Reduced mass and dielectric constant of an exciton from its quadratic Zeeman shift

**The data**

Three positions of exciton lines in bulk CdTe are given. They are made up for this exercise, rounded as readings would be, and counted from an arbitrary origin of the photon energy:

1s line at zero field: P₁ = 1.62 meV
2s line at zero field: P₂ = 10.12 meV
1s line at B = 5.00 T: P₃ = 2.09 meV

Each position has a standard error σ = 0.01 meV, and the field has a standard error σ_B = 0.02 T. The four errors are independent. We seek the reduced mass and the dielectric constant of a hydrogenic model of the exciton, together with their errors. The origin and the band gap cancel in the two differences

S = P₂ − P₁ = 8.50 meV,  Δ = P₃ − P₁ = 0.47 meV.

**The model and its units**

The electron and the hole move in isotropic parabolic bands and attract each other by a Coulomb potential screened by one constant ε. Their reduced mass is μm₀, where m₀ is the free-electron mass. Spin is omitted, the gap is independent of the field, and the pair has zero pseudomomentum. For a uniform field along z in the symmetric gauge, the term linear in B is proportional to L_z and vanishes on the states with L_z = 0, to which we restrict ourselves. With e the elementary charge, the relative motion is governed by

H = p²/(2μm₀) − e²/(4πε₀εr) + e²B²(x² + y²)/(8μm₀).

Let a₀ be the Bohr radius, E_h the Hartree energy and B₀ = ħ/(ea₀²) = 2.35 × 10⁵ T. We measure length, energy and field in the units

a* = a₀ε/μ,  E* = E_h μ/ε²,  B* = ħ/(ea*²) = B₀μ²/ε².  (1)

With γ = B/B* and g = γ²/8 the Hamiltonian becomes that of hydrogen,

H = p²/2 − 1/r + g(x² + y²),  p = −i∇.  (2)

Write its lowest eigenvalue as E = −1/2 + δ. The inversion requires δ as a function of γ.

**Generators and scaled states**

Let x_ν (ν = 1, 2, 3) stand for x, y, z, and let Q = Σ x_ν p_ν. The Lie algebra so(4,2) is spanned by the three components of the angular momentum, the three operators r p_ν, and

T₁ = (rp² − r)/2,  T₂ = Q − i,  T₃ = (rp² + r)/2,
A_ν = x_ν p²/2 − p_ν Q − x_ν/2,  C_ν = A_ν + x_ν.

Hence r = T₃ − T₁ and z = C_z − A_z. Multiplying the Schrödinger equation from the left by r gives

(K + gW − δr)ψ = 0,  (3)

where K = T₃ − 1 and

W = r(x² + y²) = (T₃ − T₁)[(T₃ − T₁)² − (C_z − A_z)²].

Every operator in (3) is thus a polynomial in the generators.

To obtain their matrices, introduce the parabolic coordinates ξ = r + z and η = r − z, in which

r = (ξ + η)/2,  W = ξη(ξ + η)/2.

On functions independent of the azimuth, r∇² = 2(∂_ξ ξ ∂_ξ + ∂_η η ∂_η). With N_ξ = −∂_ξ ξ ∂_ξ + ξ/4, and N_η defined likewise, one finds T₃ = N_ξ + N_η and A_z = N_η − N_ξ. The functions φⱼ(ξ) = exp(−ξ/2)Lⱼ(ξ), with Lⱼ the Laguerre polynomials and j = 0, 1, 2, …, are orthonormal and complete on the positive half-line. Laguerre's equation and the three-term recurrence give

N_ξ φⱼ = (j + 1/2)φⱼ,
ξφⱼ = (2j + 1)φⱼ − (j + 1)φⱼ₊₁ − jφⱼ₋₁.  (4)

The products |jk⟩ = φⱼ(ξ)φₖ(η) therefore form a discrete orthonormal basis for the scalar product ⟨f|f′⟩ = ∫∫ f f′ dξ dη of real functions. Up to a constant factor this is the ordinary scalar product with the extra weight 1/r. In it K, r and W are symmetric, and

K|jk⟩ = (j + k)|jk⟩.

The equation T₃φ = nφ, with n = j + k + 1, is equivalent to (p²/2 − n/r)φ = −φ/2. Stretching all lengths by n turns φ into a hydrogen eigenfunction of energy −1/(2n²). The basis thus consists of bound states scaled to the common exponential exp(−r), and |00⟩ is the ground state itself. The zero-field levels n = 1 and n = 2 give the first relation between data and model,

S = 3E*/8.  (5)

**The series**

Expand δ = δ₁g + δ₂g² + … and ψ = ψ₀ + gψ₁ + …, with ψ₀ = |00⟩ and ⟨00|ψₙ⟩ = 0 for n ≥ 1, where n now counts the order. These are formal expansions, whose convergence is not assumed. Order n of (3) reads

Kψₙ = −Wψₙ₋₁ + Σ δₘ rψₙ₋ₘ,  m = 1, …, n.  (6)

Since K|00⟩ = 0 and ⟨00|r|00⟩ = 1, projection on |00⟩ yields

δₙ = ⟨00|W|ψₙ₋₁⟩ − Σ δₘ⟨00|r|ψₙ₋ₘ⟩,  m = 1, …, n − 1.  (7)

The remaining components of (6) give ψₙ on division by j + k. By (4), r changes j + k by at most 1 and W changes it by at most 3. By induction ψₙ is confined to j + k ≤ 3n, so that each order is a finite sum of rational numbers.

For j ≠ k write |jk⟩₊ = |jk⟩ + |kj⟩, a vector of squared norm 2. From ξφ₀ = φ₀ − φ₁ and ξ²φ₀ = 2φ₀ − 4φ₁ + 2φ₂ we have

r|00⟩ = |00⟩ − (1/2)|10⟩₊,
W|00⟩ = 2|00⟩ − 3|10⟩₊ + |20⟩₊ + 4|11⟩ − |21⟩₊.

Thus δ₁ = 2. With U = W − 2r the first-order equation is Kψ₁ = −U|00⟩, where

U|00⟩ = −2|10⟩₊ + |20⟩₊ + 4|11⟩ − |21⟩₊.

Its solution is

ψ₁ = 2|10⟩₊ − (1/2)|20⟩₊ − 2|11⟩ + (1/3)|21⟩₊,

and (7) gives

δ₂ = ⟨00|U|ψ₁⟩ = −(8 + 1 + 8 + 2/3) = −53/3.

In third order, (7) reads δ₃ = ⟨00|U|ψ₂⟩ − δ₂⟨00|r|ψ₁⟩. The vector ψ₂ can be eliminated. The first-order equation gives ⟨00|U|ψ₂⟩ = −⟨ψ₁|K|ψ₂⟩, and the second-order equation is Kψ₂ = −Uψ₁ + δ₂r|00⟩. Therefore

δ₃ = ⟨ψ₁|W|ψ₁⟩ − 2⟨ψ₁|r|ψ₁⟩ − 2δ₂⟨00|r|ψ₁⟩.  (8)

Let c be the symmetric matrix of the coefficients of |jk⟩ in ψ₁, and let X and Y be the matrices of ξ and ξ² between the φⱼ. The matrix Y is formed by applying (4) twice before the basis is cut off. For indexes 0, 1, 2 the rows are

c: (0, 2, −1/2), (2, −2, 1/3), (−1/2, 1/3, 0)
X: (1, −1, 0), (−1, 3, −2), (0, −2, 5)
Y: (2, −4, 2), (−4, 14, −16), (2, −16, 38)

Because ψ₁ is symmetric in ξ and η,

⟨ψ₁|r|ψ₁⟩ = tr(cXc) = 817/18,  ⟨ψ₁|W|ψ₁⟩ = tr(cYcX) = 7034/9.

With ⟨00|r|ψ₁⟩ = −2, equation (8) gives δ₃ = 7034/9 − 817/9 − 212/3 = 5581/9. Restoring g = γ²/8, we obtain

E = −1/2 + γ²/4 − (53/192)γ⁴ + (5581/4608)γ⁶ − …  (9)

We denote the sum of the three field-dependent terms by f(γ).

**Inversion**

By (5), the zero-field spacing fixes E* = 8S/3 = 22.67 meV. The reduced shift is then δ = Δ/E* = 3Δ/(8S) = 0.0207, and γ is found from

f(γ) = 3Δ/(8S).  (10)

The derivative of f with respect to γ² is 1/4 − (53/96)γ² + (5581/1536)γ⁴. As a quadratic in γ² it has a negative discriminant, so it is positive and (10) has one positive root. This root is γ = 0.2970, whence B* = B/γ = 16.8 T. The three terms of f contribute 0.500 meV, -0.049 meV and 0.019 meV to Δ.

Solving (1) for the parameters gives

μ = (B*/B₀)(E_h/E*),  ε = (B*/B₀)^(1/2) (E_h/E*).  (11)

The results are μ = 0.0860 and ε = 10.16, and the exciton radius is a* = 6.25 nm. They are parameters of the model for the made-up readings.

**Propagation of the errors**

We work to first order in the errors. Define the logarithmic slope s = γf′(γ)/f(γ), which equals 1.95 at the root. Differentiating (10) gives

s d ln γ = d ln Δ − d ln S.

By (11), μ is proportional to B/(γS) and ε to (B/γ)^(1/2)/S. For either parameter, called q, it follows that

d ln q = −α d ln Δ − β d ln S + w d ln B,  (12)

with the coefficients

q = μ:  α = 1/s,  β = 1 − 1/s,  w = 1;
q = ε:  α = 1/(2s),  β = 1 − 1/(2s),  w = 1/2.

The errors of Δ and S are correlated, because both differences contain P₁. In terms of the independent readings, (12) becomes

d ln q = (α/Δ + β/S)dP₁ − (β/S)dP₂ − (α/Δ)dP₃ + w dB/B.

Multiplying two such expressions, for parameters q and q′, and averaging over the errors gives

cov(ln q, ln q′) = σ²[2αα′/Δ² + (αβ′ + α′β)/(ΔS) + 2ββ′/S²] + ww′(σ_B/B)².  (13)

For q′ = q this is the squared relative standard error. The relative errors are 1.6 % for μ and 0.86 % for ε, so that

μ = 0.0860 ± 0.0014,  ε = 10.16 ± 0.09.

The term in 1/Δ² supplies 89 % of the variance of ln μ. An error in Δ moves μ and ε in the same direction, and (13) gives them the correlation coefficient 0.997. In the combination μ/ε² both Δ and B drop out, since μ/ε² = 8S/(3E_h). Its relative error is √2 σ/S = 0.17 %, smaller than that of either parameter.

The compiled dielectric constants of CdTe at 300 K are 10.2 (static) and 7.2 (high-frequency), as listed by Rakita (2019). The inferred ε lies within one standard error of the first and 34 standard errors above the second. Of these two choices of screening, the made-up readings select the static one.

**The error of cutting off the series**

Equation (13) does not include the error made by replacing δ with f(γ). The matrices already constructed allow this error to be assessed without an expansion in g. Since the scalar product carries the weight 1/r, the quotient

⟨ψ|K + gW|ψ⟩/⟨ψ|r|ψ⟩

is the ordinary expectation value of H + 1/2. By the variational principle it is an upper bound on the shift at the coupling g.

Restrict ψ to the states with j, k ≤ J. There r is represented by (X⊗1 + 1⊗X)/2 and W by (Y⊗X + X⊗Y)/2, with X and Y continued to the index J by (4). Setting the quotient equal to the given δ and solving for g, we take the largest coupling that any such trial function yields:

g_J = max ⟨ψ|δr − K|ψ⟩/⟨ψ|W|ψ⟩.  (14)

As W is positive definite, g_J is the largest eigenvalue of the matrix problem (δr − K)ψ = gWψ. At the coupling g_J the shift of the Hamiltonian (2) is at most δ. That shift increases with g, because x² + y² is positive. The coupling that reproduces the data is therefore at least g_J. Thus (8g_J)^(1/2) is a lower bound on γ, and by (11) it gives upper bounds on μ and ε for the given readings.

The bound is γ ≥ 0.2994 with 36 states (J = 5) and γ ≥ 0.2994 with 64 states (J = 7). The two values agree to better than one part in a thousand, and we take the second as the reference. The table compares it with the inversions that keep one, two and three terms of f. For two terms the smaller positive root is taken, since it tends to zero with δ.

| Description of the shift | γ | μ | ε | Deviation of μ from the reference |
|---|---|---|---|---|
| through γ² | 0.2880 | 0.0887 | 10.32 | 4.0 % |
| through γ⁴ | 0.3039 | 0.0840 | 10.04 | -1.5 % |
| through γ⁶ | 0.2970 | 0.0860 | 10.16 | 0.8 % |
| 64 states | 0.2994 | 0.0853 | 10.12 | reference |

The three deviations alternate in sign and decrease in size. The purely quadratic law overestimates μ by more than two standard errors. The series through γ⁶ also overestimates it, since its value lies above the upper bound, but its deviation from the reference is 0.50 of a standard error.

The truncated series lie alternately above and below the 64-state result, and they depart further from it as the field grows. The figure shows the shift E*δ against γ for the four descriptions, with E* held at 22.67 meV. Each curve meets the horizontal line Δ = 0.47 meV at the γ listed in the table, so a curve that lies too high gives too small a γ and, by (11), too large a μ.

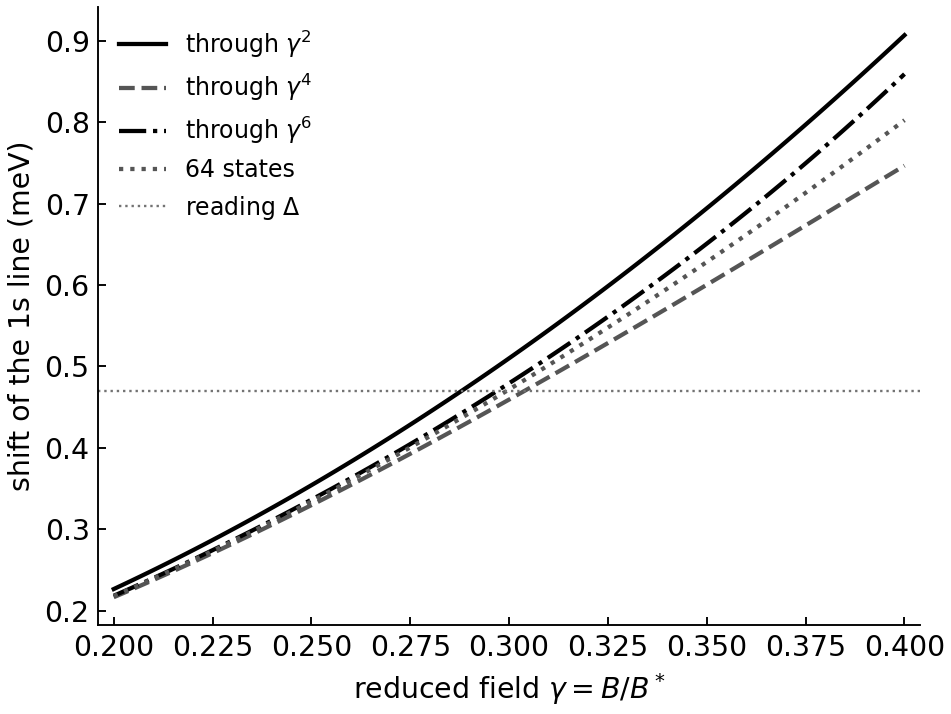

The balance between the two kinds of error depends on the field. With the reference parameters, the 64-state matrices predict a shift of 0.124 meV at half the field, 2.5 T. Inverting this shift with (10) would overestimate μ by 0.018 %, while (13), with unchanged σ and σ_B, would give a standard error of 5.9 %. Halving the field thus reduces the truncation error but raises the propagated error by a larger amount, and the reading at 5.00 T determines μ more closely.